EQUAL MARGINAL COST IN A TWO-VARIABLE ADDER

Student: My adder runs at 1.2 V and has to meet a fixed delay. I can raise the supply or widen the transistors. You say that at minimum energy both have the same ratio of derivatives. How can a voltage and a width be compared at all?

Lecturer: Their units cancel. Let E be the energy per addition and D the delay. For a design variable x, with the other variables held fixed, define the marginal cost

m_x = (∂E/∂x)/(∂D/∂x).

It is an energy per time for every x. When x trades energy for speed, m_x is negative, and −m_x is the energy paid per unit of delay removed, to first order.

Student: Equal units don't give equal values.

Lecturer: The minimum does that. Take E and D continuously differentiable, let x and y both be free to move up and down, and let ∂D/∂x and ∂D/∂y be nonzero. Change x by dx and let y restore the delay:

dy = −[(∂D/∂x)/(∂D/∂y)] dx.

The energy then changes by

dE = (∂E/∂x) dx + (∂E/∂y) dy = (∂D/∂x)(m_x − m_y) dx.

If m_x and m_y differed, one sign of dx would lower the energy at unchanged delay. So at a minimum m_x = m_y. With more variables, the argument holds for each pair that meets these premises.

Student: That is abstract. What is the smallest adder in which I can watch it happen?

Lecturer: One with two variables. If there were one variable and D were strictly monotonic in it, the delay would fix the design and leave nothing to minimise.

Take the carry chain of a ripple-carry adder as the model: n identical stages in series, all of width w, at supply V. Each carry node has a capacitance wc + C. The part wc is the stage's own output capacitance plus the input of the next stage. The part C is a fixed wire load. The last stage is given the same load as the others.

A stage has resistance R(V)/w, and its delay is defined as resistance times capacitance, with any constant factor absorbed in R. In one addition each carry node is charged once from the supply and discharged once, which draws (wc + C)V². The model contains no leakage, no short-circuit current and no sum logic.

Student: And the voltage dependence of R?

Lecturer: R(V) is proportional to V/(V − Vₜ)^A, with V > Vₜ and A > 1. Here the threshold is Vₜ = 0.35 V and A = 1.3. Write V₀ = 1.2 V for your present supply and normalise:

g(V) = (V/V₀) [(V₀ − Vₜ)/(V − Vₜ)]^A, so g(V₀) = 1.

With t₀ = R(V₀)c and the relative size s = wc/C, the whole model is

E = nCV²(1 + s),
D = n t₀ g(V)(1 + 1/s).

For numbers I assume n = 16 stages, C = 4 fF and t₀ = 10 ps.

Student: So I differentiate E and D with respect to V and s?

Lecturer: Yes, and logarithms shorten the work. Define the elasticity η_x = −(∂lnE/∂x)/(∂lnD/∂x) = −m_x D/E. At a given design the factor D/E is the same for both variables, so equal marginal costs and equal elasticities are the same condition.

For the supply, at fixed s,

∂lnE/∂lnV = 2,
∂lnD/∂lnV = 1 − AV/(V − Vₜ) = −[(A − 1)V + Vₜ]/(V − Vₜ).

Call the last fraction γ(V), without its minus sign. Then

η_V = 2/γ = 2(V − Vₜ)/[(A − 1)V + Vₜ].

For the size, at fixed V,

∂lnE/∂ln s = s/(1 + s),
∂lnD/∂ln s = −1/(1 + s),

and therefore η_s = s.

Student: The size elasticity is the size itself?

Lecturer: In this model, yes, because s is measured against the wire load. The general condition η_V = η_s becomes a formula for the optimal size:

s = 2(V − Vₜ)/[(A − 1)V + Vₜ].

At 1.2 V the right-hand side is 2.39. Removing one per cent of the delay through the supply costs 2.39 per cent in energy, to first order.

Student: Then 1.2 V is either right or wrong, depending on how wide my transistors are?

Lecturer: Exactly so. At 1.2 V the condition requires s = 2.39. That design has a delay of 227 ps and an energy of 313 fJ.

Student: Suppose mine is narrower. Say s = 1.

Lecturer: Let us assume that value as the starting design. Its delay is 320 ps and its energy is 184 fJ. The two marginal costs are

supply: m_V = −η_V E/D = −1.38 fJ/ps,
size: m_s = −sE/D = −0.576 fJ/ps.

Student: So speed bought with width is cheaper than speed bought with voltage. But if I lower the voltage, I miss my delay.

Lecturer: You widen the stages to recover it. For each picosecond exchanged, the lower supply returns 1.38 fJ and the extra width costs 0.576 fJ, to first order. The difference is saved, and the delay is unchanged.

Student: Where does the exchange stop?

Lecturer: Where the costs meet. Put the optimal size into both model equations. Since 1 + 1/s = 1 + γ/2, the optimal designs form a curve with V as its parameter:

D*(V) = n t₀ g(V) [(A + 1)V − Vₜ]/[2(V − Vₜ)],
E*(V) = nCV² [(A + 1)V − Vₜ]/[(A − 1)V + Vₜ].

Choose V and you have the optimal size, delay and energy in closed form. If the delay is prescribed instead, solve D*(V) = D for V. For your 320 ps this gives:

Starting design
V = 1.2 V, s = 1
η_V = 2.39, η_s = 1
D = 320 ps, E = 184 fJ

Optimal design
V = 0.919 V, s = 1.82
η_V = 1.82, η_s = 1.82
D = 320 ps, E = 152 fJ

The energy has fallen by 17.3 per cent. Both marginal costs are now −0.866 fJ/ps, which is the general statement in numbers.

Student: You have found a point where a derivative vanishes. Why isn't it a maximum?

Lecturer: Eliminate s and look at the energy along the line of constant delay. Let d = D/(n t₀). The delay equation gives

s = g/(d − g), 1 + s = d/(d − g),

so the energy depends on V alone:

E = nCV² d/(d − g(V)), with g(V) < d.

Because dln g/dlnV = −γ, its slope is

dlnE/dlnV = 2 − γg/(d − g) = 2 − γs.

Student: And the sign of that?

Lecturer: Rewrite γ as

γ = (A − 1) + A Vₜ/(V − Vₜ).

It is positive and falls as V rises. Since γ is positive, g also falls as V rises, and so does s = g/(d − g). The product γs therefore falls strictly, and the slope 2 − γs rises strictly.

At the lower end of the allowed range g approaches d, s grows without bound, and the slope is negative. At large V, g tends to zero because A > 1, so s tends to zero and the slope tends to 2. There is one zero, with falling energy before it and rising energy after it. That zero is s = 2/γ = η_V, and it is the global minimum at the prescribed delay.

The plot below shows this energy for your delay of 320 ps, with n = 16, C = 4 fF, t₀ = 10 ps, Vₜ = 0.35 V and A = 1.3 held fixed and the size s adjusted at each supply to keep the delay. From your starting design at 1.2 V the energy falls as the supply is lowered to 0.919 V, where the marginal costs are equal. Below that supply it rises steeply, because the stages must become ever wider.

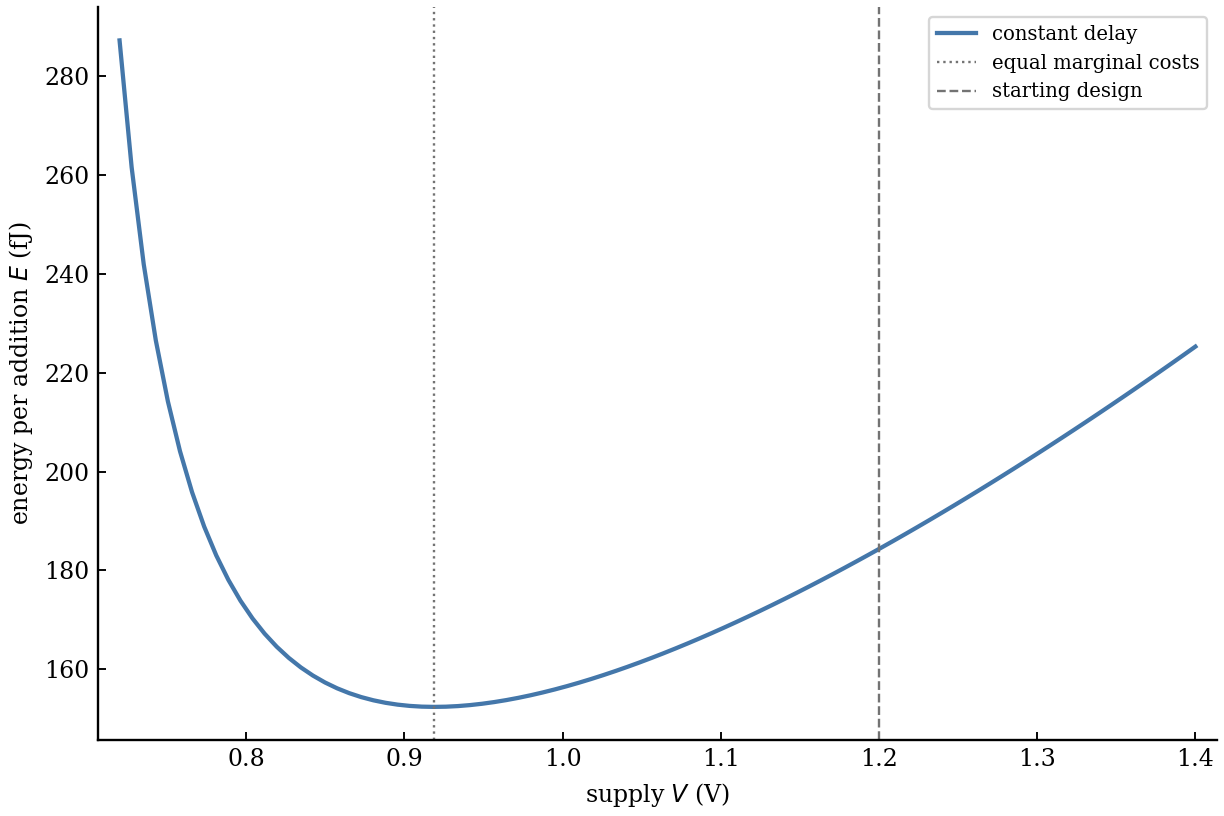

Student: What if I need 200 ps, and the supply must not exceed 1.2 V?

Lecturer: Then one premise of the exchange argument is gone: at the limit, V cannot move up. At V = V₀ the delay equation requires

s = 1/(d − 1) = 4.

This exceeds η_V = 2.39, so the slope 2 − γs is negative there. The slope rises strictly with V, so it is negative at every lower allowed supply as well. The constrained minimum lies at the limit, with unequal elasticities: 2.39 for the supply and 4 for the size.

Student: So unequal costs needn't mean that I made a mistake.

Lecturer: They mean that an exchange would save energy if both variables could move in the required directions. Here the saving exchange would raise the supply and narrow the stages, and the supply limit forbids it.

Student: One last objection. If my delay target is relaxed a little, I change both V and s. Which of the two marginal costs tells me how much energy I save?

Lecturer: At an unconstrained optimum, either one. Let m be their common value. For a small change of both variables,

dE = (∂E/∂V) dV + (∂E/∂s) ds
= m[(∂D/∂V) dV + (∂D/∂s) ds]
= m dD.

Hence the slope of the optimal curve is dE*/dD* = m, and in logarithmic form

−dlnE*/dlnD* = 2(V − Vₜ)/[(A − 1)V + Vₜ].

This is the supply elasticity again, although the size now changes too. For your optimised adder, each additional picosecond of allowed delay saves 0.866 fJ, to first order.